Dear colleague,

Three ns levels fix the ionization limit I of a series and its two Ritz coefficients μ₀ and μ₁, and a fourth tests the result. Here are four levels Tₙ of a model sodium atom, as wavenumbers above its 3s ground level. They are made for this exercise and rounded as readings are, so everything inferred from them belongs to the model.

5s: 33192.89 cm⁻¹
8s: 38967.81 cm⁻¹
12s: 40482.69 cm⁻¹
20s: 41134.80 cm⁻¹

Each has an independent error of standard deviation σ = 0.01 cm⁻¹, rounding included. I keep 12s back for the test.

The level formula

One nonrelativistic electron moves about an infinitely heavy core. In atomic units its potential is −1/r beyond a radius r₀; inside, it is real, local, independent of the energy E and no more singular than 1/r. Write E = −1/(2ν²) with ν > 0. Outside the core the s-wave function u, which is r times the radial wave function, obeys

u″ + 2(E + 1/r)u = 0.

Two Frobenius solutions, both analytic in E, are fixed by

f = r + O(r²),
q = 1 − 2r[ln(2r) + 2γ − 1] + O(r² ln r),

where γ is Euler's constant. The decaying solution is the Whittaker function W with indices ν and 1/2 and argument 2r/ν. Its small-argument expansion gives

Γ(1 − ν)W = q − 2[ψ(1 − ν) − ln ν + 1/(2ν)]f,

with ψ the digamma function. Define the irregular Coulomb function

g = (2Gf − q)/(2π), where G = ψ(ν) − ln ν + 1/(2ν).

The reflection formulas ψ(1 − ν) = ψ(ν) + π cot πν and Γ(ν)Γ(1 − ν) = π/sin πν then put the decaying solution in the form

w = −W/(2Γ(ν)) = f cos πν + g sin πν,

valid at integer ν by continuity. Binet's integral,

G = 4E ∫₀^∞ t dt / [(1 − 2Et²)(exp(2πt) − 1)],

shows that G, and hence g, is smooth for E ≤ 0. The Wronskian [f, g] = fg′ − f′g equals 1/(2π).

Outside the core, the solution that vanishes at the nucleus is, up to normalization,

u = f cos πμ − g sin πμ.

This defines the quantum defect μ up to an integer, with sin πμ and cos πμ proportional to [u, f] and [u, g] at r₀. These Wronskians cannot vanish together, and they are smooth in E because u comes from integration over a finite interval. Thus μ(E) is smooth up to threshold. A bound state requires u ∝ w, that is,

[u, w] = sin[π(ν + μ)]/(2π) = 0.

So ν + μ is an integer n, which gives the Rydberg-Ritz formula

Tₙ = I − R/νₙ², νₙ = n − μ(Eₙ), μ(E) = μ₀ + μ₁E + …  (1)

Here R = 109737.32 cm⁻¹ is the Rydberg constant, and Eₙ = (Tₙ − I)/(2R) is in hartrees. For the inversion I take μ to be linear in E. Adding one integer to both n and μ₀ changes no level, so the integer part of μ₀ rests on the labels in the list.

The inversion

A trial limit I > T₂₀ gives νₙ = √[R/(I − Tₙ)] and apparent defects mₙ = n − νₙ. The three points (Eₙ, mₙ) lie on a line when

Φ(I) = m₈ − (1 − λ)m₅ − λm₂₀ = 0, where λ = (T₈ − T₅)/(T₂₀ − T₅).

The derivative dΦ/dI = [ν₈³ − (1 − λ)ν₅³ − λν₂₀³]/(2R) is negative, since ν³ is a strictly convex function of T. There is therefore at most one root. Solving numerically, and reading off the slope and intercept of the line, I find

I = 41450.304 cm⁻¹,
μ₁ = (m₂₀ − m₅)/(E₂₀ − E₅) = -0.12011,
μ₀ = m₂₀ − μ₁E₂₀ = 1.349997.

How the errors carry through

Vary n − ν = μ₀ + μ₁E and use δν = ν³δE. To first order, (ν³ + μ₁)δE = −δμ₀ − Eδμ₁, so

δTₙ = δI − sₙ(δμ₀ + Eₙδμ₁), where sₙ = 2R/(νₙ³ + μ₁).

Let J be the matrix with rows (1, −sₙ, −sₙEₙ) for n = 5, 8, 20. The parameter errors are J⁻¹ times the column of level errors. Since the first column of J consists of ones, an offset common to all levels moves I and leaves μ₀ and μ₁ unchanged. Raising a single level by σ gives these changes (δI in cm⁻¹; δμ₀; δμ₁):

5s: 3.0 × 10⁻⁵; 1.0 × 10⁻⁶; 8.5 × 10⁻⁵
8s: −6.6 × 10⁻⁴; −2.0 × 10⁻⁵; −5.4 × 10⁻⁴
20s: 0.011; 1.9 × 10⁻⁵; 4.5 × 10⁻⁴

For independent errors the covariance matrix is σ²J⁻¹(J⁻¹)ᵀ. The standard deviations are 0.011 cm⁻¹ for I, mostly from 20s, 2.8 × 10⁻⁵ for μ₀ and 7.1 × 10⁻⁴ for μ₁. The correlation coefficient of μ₀ and μ₁ is 0.995.

The test

Equation (1) predicts 12s at 40482.699 cm⁻¹. With j the row (1, −sₙ, −sₙEₙ) of the predicted level and a = jJ⁻¹, the residual, reading minus prediction, has standard deviation σ√(1 + a·a). Our residual is -0.009 cm⁻¹, within its standard deviation of 0.013 cm⁻¹.

Passing this test leaves room for curvature. A term μ₂E² in μ shifts each level by −sₙEₙ²μ₂ to first order, and J⁻¹ carries these shifts into the fit. An assumed μ₂ = 0.1 would bias μ₁ by −0.0049, more than five standard deviations, yet change the 12s residual by −0.0033 cm⁻¹, less than one. The same μ₂ would give 4s a residual of −2.4 cm⁻¹, against a standard deviation of 0.28 cm⁻¹. A reading of 4s with the same σ would therefore expose it.

Which test levels can reveal such curvature? The plot compares the size of the residual caused by μ₂ = 0.1 with the residual's standard deviation for σ = 0.01 cm⁻¹, treating the test level's ν as continuous. The shift vanishes at 5s and 8s, where the fit absorbs it, and stays below the standard deviation from 8s on, but rises well above it at 4s.

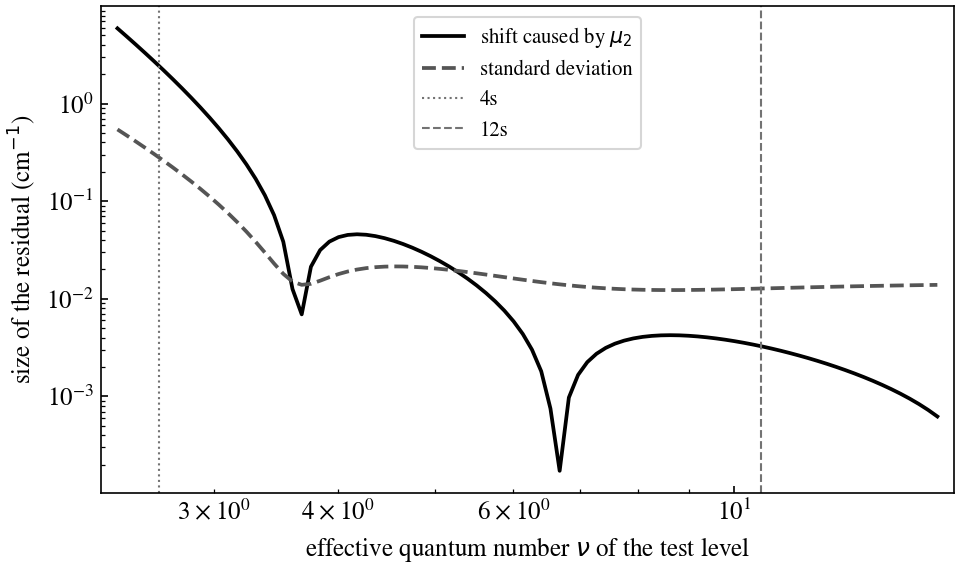

With best regards